\section*{Rotational transitions in atom--rotor collisions: cross section and detailed balance}

A rigid diatomic rotor in level $j$ meets a structureless atom and leaves in level $j'$. Two results are derived here, each twice. The first is the Arthurs--Dalgarno cross section,
\begin{equation}
\sigma_{j\to j'}(E)=\frac{\pi}{(2j+1)k_j^2}\,N_{j'j}(E),
\label{sigma}
\end{equation}
\begin{equation}
N_{j'j}(E)=\sum_J(2J+1)\sum_{l,l'}\left|\delta_{jj'}\delta_{ll'}-S^J_{j'l',jl}(E)\right|^2 .
\label{N}
\end{equation}
The second is detailed balance, for cross sections at equal total energy $E$ and for rate coefficients at temperature $T$:
\begin{equation}
(2j+1)k_j^2\,\sigma_{j\to j'}(E)=(2j'+1)k_{j'}^2\,\sigma_{j'\to j}(E),
\label{micro}
\end{equation}
\begin{equation}
(2j+1)e^{-E_j/k_BT}K_{j\to j'}(T)=(2j'+1)e^{-E_{j'}/k_BT}K_{j'\to j}(T).
\label{thermal}
\end{equation}

Cover the text below each \textbf{Predict} and write down your answer before you read on.

\subsection*{Premises and conventions}

In the centre-of-mass frame the Hamiltonian is
\begin{equation}
H=H_0+V(R,\cos\gamma),\qquad H_0=-\frac{\hbar^2}{2\mu}\nabla_{\mathbf R}^2+H_{\mathrm{rot}} .
\end{equation}
Here $\mu$ is the reduced mass, $\mathbf R$ runs from the rotor's centre of mass to the atom, and $\gamma$ is the angle between $\mathbf R$ and the rotor axis $\hat r$. The potential is real, falls off faster than $R^{-3}$, and allows no rearrangement. The rotor states are $Y_{jm}(\hat r)$ with energies $E_j=Bj(j+1)$, and the wavenumbers follow from
\begin{equation}
\frac{\hbar^2k_j^2}{2\mu}=E-E_j .
\end{equation}
A channel is open if $E>E_j$. The orbital angular momentum is $l$, and $J$ is the total one, with projection $M$. In $S^J_{j'l',jl}$ the right-hand pair labels the entrance channel. Cross sections are averaged over initial $m$ and summed over final $m'$. Spherical harmonics and Clebsch--Gordan coefficients follow the Condon--Shortley convention.

\section*{Route 1: coupled radial waves}

\subsection*{Step 1. Radial equations}

Couple the two angular momenta:
\begin{equation}
\mathcal Y^{JM}_{jl}(\hat R,\hat r)=\sum_{m,m_l}\langle jm\,lm_l|JM\rangle\,Y_{jm}(\hat r)\,Y_{lm_l}(\hat R).
\end{equation}
This route keeps rotor levels up to some finite $j_{\max}$. Since $V$ depends on the relative orientation of $\hat R$ and $\hat r$, it conserves $J$ and $M$ and its matrix elements do not depend on $M$. Writing the wave function as $\sum R^{-1}u_{j'l'}(R)\mathcal Y^{JM}_{j'l'}$ gives, for each $J$,
\begin{equation}
\mathbf u''=\mathbf Q(R)\,\mathbf u,\qquad
Q_{a'a}=\left[\frac{l(l+1)}{R^2}-k_j^2\right]\delta_{a'a}+\frac{2\mu}{\hbar^2}V^J_{a'a}(R),
\label{radial}
\end{equation}
with $a=(j,l)$ and $a'=(j',l')$.

\textbf{Predict.} The matrix $V^J$ is Hermitian. What more can you say about it?

It is real, hence symmetric. Expand $V$ in Legendre polynomials $P_\lambda(\cos\gamma)$ and use the addition theorem. Every matrix element becomes a sum of products of Clebsch--Gordan coefficients and integrals over three spherical harmonics, and all of these are real. Thus $\mathbf Q=\mathbf Q^{T}$. Step 4 rests on this.

\subsection*{Step 2. The scattering matrix and the amplitude}

For entrance channel $(j,l)$ take the regular solution that behaves at large $R$, in the open channels, as
\begin{equation}
u_{j'l'}\to\frac{1}{\sqrt{k_{j'}}}\left[\delta_{jj'}\delta_{ll'}e^{-i(k_jR-l\pi/2)}-S^J_{j'l',jl}\,e^{i(k_{j'}R-l'\pi/2)}\right].
\label{asym}
\end{equation}
Closed channels decay. With $V=0$ the regular solution is a standing wave, and $S$ is the unit matrix.

The physical incident wave is $e^{i\mathbf k_j\cdot\mathbf R}\,Y_{jm}(\hat r)$. Let $\mathbf k_j$ point along $z$. The plane wave then contains $m_l=0$ alone, and at large $R$
\begin{equation}
e^{ik_jz}\to\sum_l\frac{2\pi i}{k_jR}\,i^l\sqrt{\frac{2l+1}{4\pi}}\left[e^{-i(k_jR-l\pi/2)}-e^{i(k_jR-l\pi/2)}\right]Y_{l0}(\hat R).
\label{plane}
\end{equation}

\textbf{Predict.} Which part of this expression fixes the weight of each solution (\ref{asym}) in the full wave function?

The incoming part does, because the scattered wave is purely outgoing. Use
\begin{equation}
Y_{jm}(\hat r)\,Y_{l0}(\hat R)=\sum_{J}\langle jm\,l0|Jm\rangle\,\mathcal Y^{Jm}_{jl}
\end{equation}
and match the incoming waves. The weight is
\begin{equation}
A^{J}_{lm}=\frac{2\pi i}{\sqrt{k_j}}\,i^l\sqrt{\frac{2l+1}{4\pi}}\,\langle jm\,l0|Jm\rangle .
\end{equation}
Subtracting the incident wave leaves outgoing waves with coefficients
\begin{equation}
T^J_{j'l',jl}=\delta_{jj'}\delta_{ll'}-S^J_{j'l',jl}.
\end{equation}
The amplitude $f$ multiplies $e^{ik_{j'}R}/R$ in the final rotor state $Y_{j'm'}$. With $e^{-il'\pi/2}=i^{-l'}$ it is
\begin{equation}
f_{m'm}(\hat R)=\sum_{J,l,l',m_l'}\frac{A^J_{lm}}{\sqrt{k_{j'}}}\,i^{-l'}\,T^J_{j'l',jl}\,\langle j'm'\,l'm_l'|Jm\rangle\,Y_{l'm_l'}(\hat R).
\label{amp}
\end{equation}

\subsection*{Step 3. From the amplitude to the cross section}

The cross section is scattered flux divided by incident flux density. The ratio of the two speeds is $k_{j'}/k_j$, so
\begin{equation}
\sigma_{j\to j'}=\frac{1}{2j+1}\,\frac{k_{j'}}{k_j}\sum_{m,m'}\int|f_{m'm}|^2\,d\hat R .
\label{flux}
\end{equation}

\textbf{Predict.} Squaring (\ref{amp}) produces double sums over $l'$, $J$ and $l$. Which operation removes each of them?

The integral over $\hat R$ removes cross terms in $l'$ and $m_l'$, because the spherical harmonics are orthonormal. The sum over $m'$ and $m_l'$ removes cross terms in $J$, by
\begin{equation}
\sum_{m',m_l'}\langle j'm'\,l'm_l'|JM\rangle\langle j'm'\,l'm_l'|\bar JM\rangle=\delta_{J\bar J}.
\end{equation}
Cross terms in $l$ survive until the sum over the initial $m$. To treat them, use the symmetry
\begin{equation}
\langle jm\,l0|Jm\rangle=(-1)^{j-m}\sqrt{\frac{2J+1}{2l+1}}\,\langle Jm\,j\,{-m}|l0\rangle .
\end{equation}
Orthogonality of the coefficients on the right gives
\begin{equation}
\sum_m\langle jm\,l0|Jm\rangle\langle jm\,\bar l0|Jm\rangle=\frac{2J+1}{2l+1}\,\delta_{l\bar l}.
\label{cg}
\end{equation}
Now collect the factors:
\begin{equation}
\sigma_{j\to j'}=\frac{1}{2j+1}\,\frac{k_{j'}}{k_j}\,\frac{4\pi^2}{k_jk_{j'}}\sum_{J,l,l'}\frac{2l+1}{4\pi}\,\frac{2J+1}{2l+1}\left|T^J_{j'l',jl}\right|^2 .
\end{equation}
The final wavenumber cancels, and so does $2l+1$. What remains is (\ref{sigma}) with (\ref{N}).

\subsection*{Step 4. Symmetry of $S$ from a conserved quantity}

Place the solutions for all open entrance channels side by side as columns of a matrix $\mathbf U(R)$. Define
\begin{equation}
\mathbf W=\mathbf U^{T}\mathbf U'-\mathbf U'^{T}\mathbf U .
\end{equation}

\textbf{Predict.} What is $\mathbf W'$?

By (\ref{radial}),
\begin{equation}
\mathbf W'=\mathbf U^{T}(\mathbf Q-\mathbf Q^{T})\mathbf U=0 .
\end{equation}
Regular solutions vanish at $R=0$, so $\mathbf W=0$ there and at every $R$. Evaluate it at large $R$, where closed channels drop out. Let $\mathbf k$ be the diagonal matrix of open wavenumbers and $\mathbf e_\pm$ the diagonal matrices of $e^{\pm i(k_jR-l\pi/2)}$. Then
\begin{equation}
\mathbf U=\mathbf k^{-1/2}(\mathbf e_--\mathbf e_+\mathbf S),\qquad
\mathbf U'=-i\mathbf k^{1/2}(\mathbf e_-+\mathbf e_+\mathbf S).
\end{equation}
In the products the wavenumber matrices cancel, which is the purpose of the factor $k_{j'}^{-1/2}$ in (\ref{asym}). The terms in $\mathbf e_-^2$ and $\mathbf S^{T}\mathbf e_+^2\mathbf S$ cancel in the difference, and
\begin{equation}
\mathbf W=-2i(\mathbf S-\mathbf S^{T})=0 .
\end{equation}
Hence $S^J_{j'l',jl}=S^J_{jl,j'l'}$ and $N_{j'j}=N_{jj'}$. By (\ref{sigma}) both sides of (\ref{micro}) equal $\pi N_{j'j}(E)$.

\subsection*{Step 5. Thermal average}

Let the relative velocities be Maxwellian at temperature $T$. With collision energy $\varepsilon=E-E_j$ and mean speed $\bar v=\sqrt{8k_BT/\pi\mu}$,
\begin{equation}
K_{j\to j'}=\frac{\bar v}{(k_BT)^2}\int_0^\infty\varepsilon\,\sigma_{j\to j'}\,e^{-\varepsilon/k_BT}\,d\varepsilon .
\label{maxwell}
\end{equation}

\textbf{Predict.} Which change of variable makes the symmetry visible?

Use the total energy, which both directions share. Since $(2j+1)\varepsilon\sigma_{j\to j'}=\pi\hbar^2N_{j'j}/2\mu$,
\begin{equation}
(2j+1)e^{-E_j/k_BT}K_{j\to j'}=\frac{\pi\hbar^2\bar v}{2\mu(k_BT)^2}\int_{E_>}^\infty N_{j'j}(E)\,e^{-E/k_BT}\,dE .
\label{rate1}
\end{equation}
The lower limit $E_>$ is the larger of $E_j$ and $E_{j'}$, because a transition needs both levels open. The right-hand side does not change when $j$ and $j'$ are exchanged, which proves (\ref{thermal}).

\section*{Route 2: wave packets, a trace and time reversal}

This route solves no radial equation and evaluates no Clebsch--Gordan sum. It starts from the scattering operator
\begin{equation}
S=\lim_{t\to\infty}e^{iH_0t/\hbar}\,e^{-2iHt/\hbar}\,e^{iH_0t/\hbar},
\label{sop}
\end{equation}
which turns the free state that enters into the free state that leaves.

\subsection*{Step 1. The operator at one energy}

$S$ commutes with $H_0$. Use free states $|E,\hat n,jm\rangle$ with direction of motion $\hat n$. Because
\begin{equation}
d^3k=k^2\,dk\,d\hat n=\frac{\mu k}{\hbar^2}\,dE\,d\hat n ,
\end{equation}
the choice $|E,\hat n,jm\rangle=\sqrt{\mu k_j/\hbar^2}\,|k_j\hat n,jm\rangle$ is normalised to delta functions in $E$ and $\hat n$. Then
\begin{equation}
\langle E',\hat n',j'm'|1-S|E,\hat n,jm\rangle=\delta(E'-E)\,T_E(\hat n'j'm',\hat njm).
\end{equation}
The operator $T_E$ acts on functions of a direction and on the rotor states open at $E$.

\subsection*{Step 2. Integrate over the impact parameter}

Send in a normalised packet $\phi(\mathbf k)e^{-i\mathbf k\cdot\mathbf b}$, narrow around $\mathbf k_0$ and displaced sideways by $\mathbf b\perp\mathbf k_0$. A uniform beam contains all displacements equally, so the cross section is the scattering probability integrated over $\mathbf b$:
\begin{equation}
\sigma_{jm\to j'm'}=\int d^2b\int dE\,d\hat n'\left|\int d\hat n\,T_E(\hat n'j'm',\hat njm)\sqrt{\frac{\mu k}{\hbar^2}}\,\phi(k\hat n)e^{-ik\hat n\cdot\mathbf b}\right|^2 .
\end{equation}

\textbf{Predict.} The square contains two incident directions, $\hat n$ and $\hat n_1$, at the same energy. What does the integral over $\mathbf b$ do to them?

It gives $(2\pi)^2$ times a delta function of the difference of the transverse wavevectors. Both have length $k$ and point forward, so they must coincide. The transverse area element is $k^2\cos\theta\,d\hat n$, with $\theta$ measured from $\mathbf k_0$, so
\begin{equation}
\int d^2b\;e^{-ik(\hat n-\hat n_1)\cdot\mathbf b}=\frac{4\pi^2}{k^2\cos\theta}\,\delta(\hat n-\hat n_1).
\end{equation}
The remaining weight $(\mu k/\hbar^2)|\phi|^2dE\,d\hat n$ is $|\phi|^2d^3k$, which integrates to 1. As the packet narrows, $\cos\theta\to1$ and
\begin{equation}
\sigma_{jm\to j'm'}(\hat n)=\frac{4\pi^2}{k_j^2}\int d\hat n'\left|T_E(\hat n'j'm',\hat njm)\right|^2 .
\label{packet}
\end{equation}

\subsection*{Step 3. Recognise a trace}

Sum over $m'$ and average over $m$. The result cannot depend on $\hat n$, since $H$ is invariant under rotations, so averaging over $\hat n$ changes nothing. That average brings a factor $1/4\pi$:
\begin{equation}
\sigma_{j\to j'}=\frac{4\pi^2}{k_j^2}\,\frac{1}{4\pi(2j+1)}\,\mathrm{Tr}\left[P_{j'}T_EP_jT_E^\dagger\right]
=\frac{\pi}{(2j+1)k_j^2}\,\mathrm{Tr}\left[P_{j'}T_EP_jT_E^\dagger\right],
\label{trace}
\end{equation}
where $P_j$ projects on rotor level $j$.

\textbf{Predict.} A trace may be taken in any orthonormal basis. Which basis produces (\ref{N})?

Take states of definite $J$, $M$, $j$ and $l$. By rotational invariance $T_E$ is diagonal in $J$ and $M$ and does not depend on $M$. The sum over $M$ gives $2J+1$, and the trace is
\begin{equation}
\mathrm{Tr}\left[P_{j'}T_EP_jT_E^\dagger\right]=\sum_J(2J+1)\sum_{l,l'}\left|\delta_{jj'}\delta_{ll'}-S^J_{j'l',jl}\right|^2=N_{j'j}(E).
\end{equation}
A different phase convention for the basis states multiplies an element of $T_E$ by a factor of modulus 1 and leaves $N_{j'j}$ unchanged. This is (\ref{sigma}) again. The weight $2J+1$ now appears as a count of orientations.

\subsection*{Step 4. Reverse the motion}

Let $\Theta$ be the antiunitary time-reversal operator. It commutes with $H$, $H_0$ and $P_j$, and it changes $i$ into $-i$.

\textbf{Predict.} Apply $\Theta$ to (\ref{sop}). What comes out?

Every exponent changes sign, and the product becomes the adjoint:
\begin{equation}
\Theta S\Theta^{-1}=S^\dagger,\qquad \Theta T_E\Theta^{-1}=T_E^\dagger .
\end{equation}
For an antiunitary operator $\mathrm{Tr}(\Theta A\Theta^{-1})=(\mathrm{Tr}A)^*$. The trace $N_{j'j}$ is real, being a sum of squared moduli, so
\begin{equation}
N_{j'j}=\mathrm{Tr}\left[P_{j'}T_E^\dagger P_jT_E\right]=\mathrm{Tr}\left[P_jT_EP_{j'}T_E^\dagger\right]=N_{jj'} .
\end{equation}
The second equality moves factors cyclically. With (\ref{trace}) this proves (\ref{micro}).

\subsection*{Step 5. Count thermal momentum states}

At temperature $T$ the probability density of the relative wavevector is
\begin{equation}
\frac{\lambda^3}{(2\pi)^3}\,e^{-\hbar^2k^2/2\mu k_BT},\qquad \lambda=\frac{h}{\sqrt{2\pi\mu k_BT}} .
\end{equation}
Average speed times cross section, with $d^3k=4\pi k^2dk$ and $(\hbar k/\mu)\,dk=dE/\hbar$. The factor $k^2$ cancels the one in (\ref{trace}):
\begin{equation}
K_{j\to j'}=\frac{\lambda^3}{(2j+1)h}\int_{E_>}^\infty N_{j'j}(E)\,e^{-(E-E_j)/k_BT}\,dE .
\label{rate2}
\end{equation}
Multiply by $(2j+1)e^{-E_j/k_BT}$, and the symmetry of $N$ gives (\ref{thermal}). The prefactors of (\ref{rate1}) and (\ref{rate2}) agree, since $\pi\hbar^2\bar v/2\mu(k_BT)^2=\lambda^3/h$.

\section*{Use it: a cold process gas}

Consider a model process gas at 100 K: diatomic rotors of mass 20 amu in helium carrier gas of atomic mass 4 amu. The reduced mass is 3.33 amu. The rotational constant is assumed to be $B=$ 2.5 meV. The cross section for $j=1\to0$ is assumed to be 0.1 nm$^2$ at every collision energy. All results below belong to this model.

\textbf{Predict.} A rotor in $j=1$ collides with energy 10 meV. At which collision energy must the reverse process be evaluated?

Total energy must match, so the rotor in $j=0$ needs $2B$ more, which makes 15 meV. Since $k_j^2$ is proportional to collision energy, (\ref{micro}) gives
\begin{equation}
\sigma_{0\to1}(\varepsilon+2B)=3\,\frac{\varepsilon}{\varepsilon+2B}\,\sigma_{1\to0}(\varepsilon),
\end{equation}
that is, 0.200 nm$^2$. At a collision energy of 10 meV the upward cross section is instead 0.150 nm$^2$. Inserting that value in (\ref{micro}) would compare two different total energies.

\textbf{Predict.} At 100 K, which is larger, $K_{1\to0}$ or $K_{0\to1}$?

A constant cross section gives $K_{1\to0}=\bar v\sigma_{1\to0}$. With $\bar v=$ 797 m/s this is 79.7 nm$^3$/ns. Detailed balance gives
\begin{equation}
K_{0\to1}=3\,e^{-2B/k_BT}K_{1\to0},
\end{equation}
or 134 nm$^3$/ns. The upward coefficient is the larger one: three final orientations outweigh the Boltzmann factor. The two coefficients are equal at $T=2B/(k_B\ln3)$, here 52.8 K, and below that temperature the downward one is larger.

The upward curve starts below the downward one and crosses it at 52.8 K, marked by the vertical line. Plotted are $K_{0\to1}$ and $K_{1\to0}$ against temperature, with $B=$ 2.5 meV, $\sigma_{1\to0}=$ 0.1 nm$^2$ and $\mu=$ 3.33 amu held fixed.

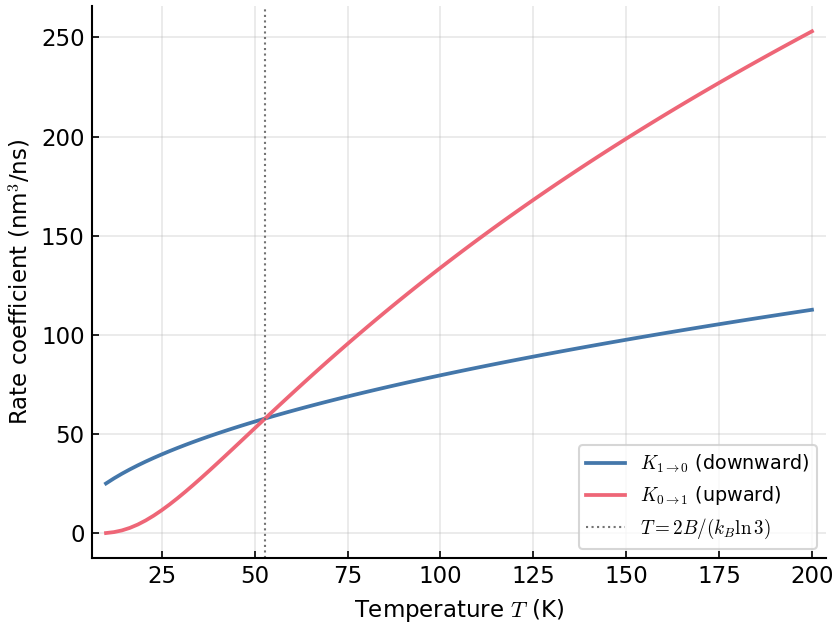

Equation (\ref{thermal}) also shows that Boltzmann populations are stationary under these collisions. If the level populations are proportional to $(2j+1)e^{-E_j/k_BT}$, the traffic $j\to j'$ equals the traffic $j'\to j$ for each pair of levels separately.

\section*{What each route assumes}

\textbf{Both routes} assume a rigid rotor and a structureless atom, a real potential that depends on $R$ and $\gamma$ and falls off faster than $R^{-3}$, no rearrangement, and a convergent sum over $J$. The step to rate coefficients adds a Maxwellian distribution of relative velocities. It makes no assumption about the rotor populations.

\textbf{Route 1} further assumes
\begin{itemize}
\item a finite rotor basis, so that (\ref{radial}) is a finite set of equations;
\item solutions that are regular at $R=0$ and take the form (\ref{asym}) at large $R$;
\item a real symmetric coupling matrix, from which the symmetry of $S$ follows.
\end{itemize}

\textbf{Route 2} further assumes
\begin{itemize}
\item that the limit (\ref{sop}) exists and that no incoming packet is captured for good;
\item that (\ref{packet}) varies continuously with the incident wavevector, so that a narrow packet has a definite cross section;
\item an antiunitary $\Theta$ that commutes with $H$, $H_0$ and each $P_j$, from which the symmetry of $N$ follows.
\end{itemize}

The reality of the coupling matrix in Route 1 and the time-reversal invariance in Route 2 have the same source here: a real potential.